# Symmetric surface wave of the sheath–plasma–sheath cavity

## 1. Model and result

**Geometry.** Perfectly conducting plates lie at $z=\pm\ell$, with $\ell=d+s$, and are unbounded in $x$ and $y$. Plasma fills $|z|<d$. Each sheath, $d<|z|<\ell$, is an electron-free layer of fixed width $s$ and permittivity $\varepsilon_0$. Units are SI.

**Plasma.** The electrons (charge $-e$, mass $m$) are cold, collisionless and of uniform density $n$. The ions are immobile. There is no static magnetic field and no drift, and the response is linear. For angular frequency $\omega$ define

$$k_0=\frac{\omega}{c},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m},\qquad \delta=\frac{c}{\omega_p},\qquad u=\frac{d}{\delta}.$$

Here $\delta$ is the collisionless skin depth, and $\mu_0\delta^2=m/(ne^2)$. Newton's law $m\,\partial_t\mathbf v=-e\mathbf E$ with $\mathbf J=-ne\mathbf v$ becomes

$$\mu_0\delta^2\,\partial_t\mathbf J=\mathbf E. \tag{1}$$

**Wave.** The wave runs along $x$ with wavenumber $k$ and is independent of $y$. It is transverse magnetic, with components $H_y\equiv H$, $E_x$ and $E_z$. *Symmetric* means that $H$ and $E_z$ are even in $z$ and $E_x$ is odd. At a given $x$ the two plates then carry opposite charges and opposite currents.

**Result to be derived.** For $k\delta\ll1$ and $ks\ll1$,

$$k^2=k_0^2\left[1+\frac{\delta}{s}\tanh\frac{d}{\delta}\right]. \tag{2}$$

If the density is low enough that $d\ll\delta$, while $k\delta\ll1$ still holds,

$$k=k_0\sqrt{1+\frac ds}. \tag{3}$$

## 2. Route A: matching of fields

Method: solve Maxwell's equations in each layer, join the solutions, and expand the resulting condition.

### A1. Field equations

Take all fields proportional to $e^{i(kx-\omega t)}$. Equation (1) gives $\mathbf J=i\mathbf E/(\omega\mu_0\delta^2)$. With the displacement current added, Ampère's law reads $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E$. The relative permittivity is $\varepsilon=1$ in the sheaths and, in the plasma,

$$\varepsilon_p=1-\frac{\omega_p^2}{\omega^2}=1-\frac{1}{k_0^2\delta^2}.$$

Take $\varepsilon_p\neq0$. With a prime for $\partial_z$, the two components of Ampère's law are

$$E_x=\frac{H'}{i\omega\varepsilon_0\varepsilon},\qquad E_z=-\frac{kH}{\omega\varepsilon_0\varepsilon}. \tag{4}$$

Insert these in Faraday's law, $E_x'-ikE_z=i\omega\mu_0H$. Within each uniform layer,

$$H''=(k^2-k_0^2\varepsilon)\,H.$$

The transverse constants are $\kappa$ in the sheaths and $p$ in the plasma:

$$\kappa^2=k^2-k_0^2,\qquad p^2=k^2-k_0^2\varepsilon_p=\kappa^2+\frac1{\delta^2}. \tag{5}$$

### A2. Solutions in the layers

By symmetry it suffices to treat $z\ge0$. In the plasma the even solution is

$$H=A\cosh pz.$$

On the plate $E_x=0$, so (4) requires $H'(\ell)=0$. In the sheath, therefore,

$$H=B\cosh\kappa(\ell-z).$$

### A3. Matching

In linear order the plasma edge carries a surface charge but no sheet current. Hence $H$ is continuous at $z=d$. So is the tangential field $E_x$, which by (4) makes $H'/\varepsilon$ continuous:

$$A\cosh pd=B\cosh\kappa s,$$

$$\frac{p}{\varepsilon_p}A\sinh pd=-\kappa B\sinh\kappa s.$$

A nonzero pair $A,B$ requires a vanishing determinant. Division by $\cosh pd\,\cosh\kappa s$ gives the full dispersion relation of the model:

$$\kappa\tanh\kappa s+\frac{p}{\varepsilon_p}\tanh pd=0. \tag{6}$$

As $\kappa$ runs from $0$ to $\infty$, the ratio $\kappa\tanh\kappa s/(p\tanh pd)$ goes continuously from $0$ to $1$. Equation (6) sets this ratio equal to $-1/\varepsilon_p$, which lies between $0$ and $1$ when $\omega_p^2>2\omega^2$. A real root $\kappa>0$ then exists. It has $k>k_0$, so the wave is slower than light. Its magnetic field is largest at the two plasma edges and decreases away from them on both sides: it is a surface wave.

### A4. Reduction

Use $-1/\varepsilon_p=k_0^2\delta^2/(1-k_0^2\delta^2)$ and $p\delta=\sqrt{1+\kappa^2\delta^2}$ to rewrite (6):

$$\kappa^2s\,\frac{\tanh\kappa s}{\kappa s}=k_0^2\delta\,\frac{\sqrt{1+\kappa^2\delta^2}}{1-k_0^2\delta^2}\,\tanh\!\left(u\sqrt{1+\kappa^2\delta^2}\right). \tag{7}$$

Take the root with $k\delta\ll1$ and $ks\ll1$. Both $\kappa$ and $k_0$ are smaller than $k$, so three replacements follow.

1. Since $\kappa s\ll1$, replace $\tanh(\kappa s)/(\kappa s)$ by $1$.
2. Since $k_0\delta\ll1$, replace $1-k_0^2\delta^2$ by $1$.
3. Since $\kappa\delta\ll1$, replace $\sqrt{1+\kappa^2\delta^2}$ by $1$.

The third replacement puts no condition on $u$. The logarithmic derivative of $\tanh u$ with respect to $\ln u$ is $2u/\sinh2u\le1$, so a small relative change of the argument causes no larger a relative change of the function.

What remains of (7) is

$$\kappa^2=\kappa_0^2\equiv k_0^2\,\frac{\delta}{s}\tanh u.$$

With $k^2=k_0^2+\kappa^2$ this is (2). For $u\ll1$, $\delta\tanh u\to d$, and (3) follows.

### A5. First correction

Keep the next order in each factor of (7):

$$\frac{\tanh\kappa s}{\kappa s}\simeq1-\frac{\kappa^2s^2}{3},\qquad \frac1{1-k_0^2\delta^2}\simeq1+k_0^2\delta^2,$$

$$p\delta\,\tanh(u\,p\delta)\simeq\tanh u\left[1+\frac{\kappa^2\delta^2}{2}\left(1+\frac{2u}{\sinh2u}\right)\right].$$

In the small terms set $\kappa=\kappa_0$. Then

$$k^2\simeq k_0^2+\kappa_0^2(1+\eta), \tag{8}$$

$$\eta=k_0^2\delta^2+\frac{\kappa_0^2\delta^2}{2}\left(1+\frac{2u}{\sinh2u}\right)+\frac{\kappa_0^2s^2}{3}.$$

Each term is positive, so to this order (2) underestimates $k$. Because $2u/\sinh2u\le1$,

$$0<\eta<(k\delta)^2+\tfrac13(ks)^2,$$

with $k$ taken from (2). The relative error of (2) is thus of second order in $k\delta$ and $ks$.

## 3. Route B: energies and Hamilton's principle

Method: express the stored energies through one charge coordinate, eliminate the interior current profile by minimisation, and read off a transmission line. Fields are real functions of $x$, $z$ and $t$ here. No equation of Route A is used.

### B1. Coordinates and Lagrangian

Introduce a stream function $\psi$ and the electron polarisation $\mathbf P$ by

$$H=\partial_t\psi,\qquad \mathbf J=\partial_t\mathbf P,$$

both vanishing in the undisturbed state. Ampère's law, integrated over time, becomes

$$\varepsilon_0E_x+P_x=-\partial_z\psi,\qquad \varepsilon_0E_z+P_z=\partial_x\psi. \tag{9}$$

Regard (9) as the definition of $\mathbf E$. Ampère's law then holds for any choice of the coordinates $\psi$ and $\mathbf P$, with $\mathbf P=0$ in the sheaths and $\psi$ continuous.

The kinetic energy density of the electrons is $\tfrac12nmv^2=\tfrac12\mu_0\delta^2J^2$. Like the magnetic energy, it is quadratic in the time derivatives of the coordinates. The electric energy is quadratic in the coordinates and acts as the potential. Per unit plate area the Lagrangian is $\mathcal T-\mathcal U$, with

$$\mathcal T=\frac{\mu_0}{2}\int_{-\ell}^{\ell}\left(H^2+\delta^2J^2\right)dz,\qquad \mathcal U=\frac{\varepsilon_0}{2}\int_{-\ell}^{\ell}E^2\,dz.$$

Variation of $\mathbf P$ in the action returns (1). Variation of $\psi$ returns Faraday's law, $\partial_zE_x-\partial_xE_z=-\mu_0\partial_tH$, and the boundary condition $E_x=0$ on the plates. This Lagrangian therefore describes the model of Section 1.

Make three simplifications, to be checked in B6.

- **(a)** Across each sheath $\psi$ is independent of $z$.
- **(b)** In the plasma the displacement current, and with it the electric energy, is dropped.
- **(c)** The kinetic energy of the electron motion along $z$ is dropped.

### B2. Sheaths

By (a) and the symmetry, $\psi=Q(x,t)$ in both sheaths. Equation (9) gives

$$E_x=0,\qquad E_z=\frac{\partial_xQ}{\varepsilon_0},\qquad H=\partial_tQ\equiv K.$$

The upper plate carries the surface charge $\sigma=-\partial_xQ$ and the current $K$ per unit width along $x$. These satisfy $\partial_t\sigma+\partial_xK=0$. So $Q$ is the charge per unit width that has passed the point $x$.

By (b), the two sheaths hold all the electric energy:

$$\mathcal U=2s\,\frac{\varepsilon_0E_z^2}{2}=\frac{(\partial_xQ)^2}{2C},\qquad C=\frac{\varepsilon_0}{2s}. \tag{10}$$

Here $C$ is the capacitance per unit area of the two sheaths in series. Their magnetic energy is $\mu_0sK^2$.

### B3. Plasma

By (b), equation (9) gives $J_x=-\partial_zH$ and $J_z=\partial_xH$. By (c), $J_z$ is left out of $\mathcal T$. Hence

$$\mathcal T=\mu_0sK^2+\frac{\mu_0}{2}\int_{-d}^{d}\left[H^2+\delta^2(\partial_zH)^2\right]dz,$$

with $H=K$ at $z=\pm d$.

The interior values of $\psi$ do not occur in $\mathcal U$, and they enter $\mathcal T$ through their time derivative $H$. They are cyclic coordinates, so their conjugate momenta are constant in time. In an oscillation of nonzero frequency these constants are zero. The momenta are the variational derivatives of $\mathcal T$ with respect to the interior $H$. At each instant, therefore, the profile of $H$ makes $\mathcal T$ stationary at fixed $K$.

### B4. Minimisation

Write $H=Kf(z)$ with $f(\pm d)=1$. The quantity to be made stationary is

$$S[f]=\int_{-d}^{d}\left(f^2+\delta^2f'^2\right)dz.$$

Split $f=f_0+g$, where

$$f_0=\frac{\cosh(z/\delta)}{\cosh u},\qquad g(\pm d)=0.$$

Integrate the cross term by parts and use $\delta^2f_0''=f_0$:

$$\int_{-d}^{d}\left(f_0g+\delta^2f_0'g'\right)dz=\delta^2\left[f_0'g\right]_{-d}^{d}=0.$$

Thus $S[f]=S[f_0]+S[g]$. Since $S[g]>0$ for any nonzero $g$, the profile $f_0$ is the unique stationary point and a minimum. Its magnetic and kinetic parts are

$$\int_{-d}^{d}f_0^2\,dz=\delta\tanh u+\frac{d}{\cosh^2u},$$

$$\int_{-d}^{d}\delta^2f_0'^2\,dz=\delta\tanh u-\frac{d}{\cosh^2u}. \tag{11}$$

Their sum is $S[f_0]=2\delta\tanh u$. Adding the sheaths,

$$\mathcal T=\tfrac12LK^2,\qquad L=2\mu_0\left(s+\delta\tanh u\right). \tag{12}$$

Here $L$ is the inductance per unit length of a strip, multiplied by the width of the strip.

### B5. Wave equation

The Lagrangian per unit area has been reduced to

$$\tfrac12L(\partial_tQ)^2-\frac{(\partial_xQ)^2}{2C}.$$

Its Euler–Lagrange equation is

$$LC\,\partial_t^2Q=\partial_x^2Q.$$

A wave $Q\propto\cos(kx-\omega t)$ has $k^2=\omega^2LC$. With (10) and (12),

$$k^2=\omega^2\mu_0\varepsilon_0\,\frac{s+\delta\tanh u}{s},$$

which is (2). Neither $L$ nor $C$ depends on $\omega$, so at fixed $n$, $s$ and $d$ the phase and group velocities are equal.

For $u\ll1$ the magnetic part of $S[f_0]$ tends to $2d$, while the kinetic part is $\tfrac23du^2$ to leading order. Then $L\to2\mu_0(s+d)$, and (3) follows. In this limit the magnetic field fills the whole gap and the electric energy sits in the sheaths. The factor $1+d/s$ is the ratio of these two thicknesses.

For $u\gg1$ the magnetic and kinetic parts each tend to $\delta$, and $k^2=k_0^2(1+\delta/s)$. Between the two limits, the derivative of $\delta\tanh(d/\delta)$ with respect to $\delta$ equals the positive integral (11) divided by $\delta$. At fixed $s$ and $d$, the wavenumber (2) therefore falls monotonically with rising density, from $k_0\sqrt{1+d/s}$ towards $k_0$.

### B6. Size of the dropped energies

Evaluate each dropped energy on the wave just found, averaged over a period. Vertical bars denote amplitudes.

**(a)** In a sheath Faraday's law gives $\partial_zE_x=-(k^2-k_0^2)Q/\varepsilon_0$, with $E_x=0$ on the plate. At distance $\xi$ from the plate, $|E_x|=(k^2-k_0^2)\,\xi\,|Q|/\varepsilon_0$, whereas $|E_z|=k|Q|/\varepsilon_0$. Integration over $0<\xi<s$ gives the ratio of their energies:

$$\frac{(k^2-k_0^2)^2s^2}{3k^2}<\frac{(ks)^2}{3}.$$

**(b)** In the plasma, (1) gives $|E|=\omega\mu_0\delta^2|J|$. The electric energy is $(k_0\delta)^2$ times the kinetic energy of the electrons.

**(c)** Since $|J_z|=k|H|$, the kinetic energy of the motion along $z$ is $(k\delta)^2$ times the magnetic energy in the plasma.

All three ratios are small when $k\delta\ll1$ and $ks\ll1$.

## 4. What each route assumes

### Shared premises

- The plates are perfect conductors without edges, and the cavity is mirror-symmetric.
- The sheaths are vacuum layers whose width varies neither with time nor with position.
- The plasma is uniform, cold, collisionless and unmagnetised, with immobile ions and a sharp edge.
- The response is linear at a single frequency. The values of $n$, $s$ and $d$ are prescribed and do not react to the wave.

### Route A

Route A assumes piecewise constant permittivity and the parity of the mode. It reaches (6) with no condition on $k\delta$, $ks$ or $d/\delta$. The smallness conditions enter afterwards, as the three replacements of A4, and they select the long-wavelength root. Since (6) is available, the error of (2) can be calculated, as in (8).

### Route B

Route B assumes a lossless system, so that Hamilton's principle applies with $\mathcal T-\mathcal U$. The approximations (a), (b) and (c) enter at the start, as restrictions on the fields and energies. They are checked afterwards for consistency. The route needs no matching of $E_x$ and no transcendental equation. It gives the division of the stored energy, but it does not produce (6).

### Correspondence

| Condition | Route A | Route B |
|---|---|---|
| $ks\ll1$ | $\tanh\kappa s\to\kappa s$ | (a) fields uniform across a sheath |
| $k_0\delta\ll1$ | $\varepsilon_p\to-\omega_p^2/\omega^2$ | (b) no displacement current in the plasma |
| $k\delta\ll1$ | $p\to1/\delta$ | (c) no kinetic energy along $z$ |

The second condition follows from the third because $k>k_0$. It reads $\omega\ll\omega_p$, which is the meaning of a *dense* plasma here. Neither route restricts $d/\delta$ or $d/s$ separately.

### Range of the low-density form

Equation (3) needs both $d\ll\delta$ and $k\delta\ll1$. With $k$ from (3), write $(k\delta)^2=n_r/n$ and $(d/\delta)^2=n/n_d$, where

$$n_r=\frac{\varepsilon_0m\omega^2}{e^2}\left(1+\frac ds\right),\qquad n_d=\frac{m}{\mu_0e^2d^2}.$$

The range of (3) is then $n_r\ll n\ll n_d$, together with $ks\ll1$. Since $n_r/n_d=(kd)^2$, this window exists when $kd\ll1$.

Route A shows what the lower bound means. For $|p|d\ll1$ and $|\kappa|s\ll1$, equation (6) becomes $\kappa^2s+p^2d/\varepsilon_p=0$. With (5),

$$k^2=k_0^2\,\frac{s+d}{s+d/\varepsilon_p}. \tag{13}$$

This reduces to (3) when $|\varepsilon_p|\gg d/s$. The denominator vanishes at $\varepsilon_p=-d/s$, that is, at $n=n_r$. There the reactances of the sheaths and of the plasma cancel in series. For $n\to0$, $\varepsilon_p\to1$ and (13) gives $k=k_0$. Thus (3) describes a plateau between $n_r$ and $n_d$, and the empty cavity lies outside its range.

### The premises in numbers

Take a model of a SiH₄/H₂ discharge driven at 40.68 MHz over a glass sheet of width $W$ = 1 m. Collisions are set to zero. The glass is given zero thickness, which keeps the cavity symmetric. The assumed parameters are $d$ = 9 mm, $s$ = 1 mm and the four densities in the table. All results below belong to this model.

The vacuum wavelength is 7.37 m. Equation (3) gives $k/k_0$ = 3.162 and $ks$ = 0.0027. The window is bounded by $n_r$ = 2.1 × 10¹⁴ m⁻³ and $n_d$ = 3.5 × 10¹⁷ m⁻³. In the table, $k\delta$ is taken from (2), and the last column is the numerical root of (6).

| $n$ (m⁻³) | $\delta$ (mm) | $k\delta$ | $k/k_0$ from (2) | $k/k_0$ from (8) | $k/k_0$ from (6) |
|---|---|---|---|---|---|
| 10¹⁵ | 168 | 0.453 | 3.161 | 3.440 | 3.508 |
| 10¹⁶ | 53.1 | 0.143 | 3.149 | 3.177 | 3.178 |
| 10¹⁷ | 16.8 | 0.0435 | 3.038 | 3.040 | 3.040 |
| 10¹⁸ | 5.31 | 0.0111 | 2.443 | 2.443 | 2.443 |

In the first row $n$ is 4.9 times $n_r$, and (2) lies 9.9 % below the root of (6). In the second row the deficit is 0.91 %, and it shrinks further in the other two. In the last row $n>n_d$: the skin effect reduces $k$, and (3) exceeds the root by 29 %.

The density $n$ varies continuously in the figure, which shows $k/k_0$ from (2), (8) and (6) at 40.68 MHz with $d$ = 9 mm and $s$ = 1 mm. Towards low density, (2) levels off at the plateau (3), whereas the root of (6) climbs above it as $n$ approaches $n_r$, just left of the plotted range; (8) captures only part of this rise. Near $n_d$ and beyond, the three curves merge and fall towards $k=k_0$ as the skin effect sets in.

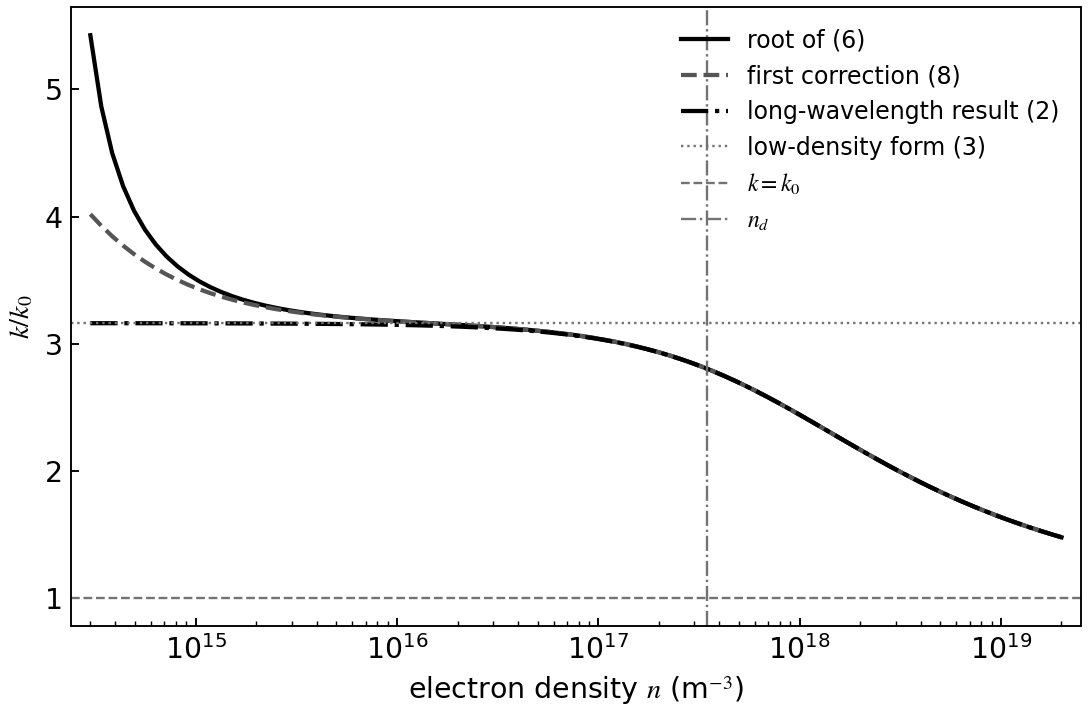

Finally, let two waves of this mode with equal amplitude run in opposite directions, with an antinode of $E_z$ at the centre of the glass, $x=0$. The sheath voltage $sE_z$ then varies as $\cos kx$. For the second density, (2) gives a wavelength of 2.34 m and a first node at $x=\pi/(2k)$ = 0.585 m. At the edge of the glass, $x=W/2$, the voltage amplitude is 0.23 of its central value, against 0.91 for a wave with $k=k_0$.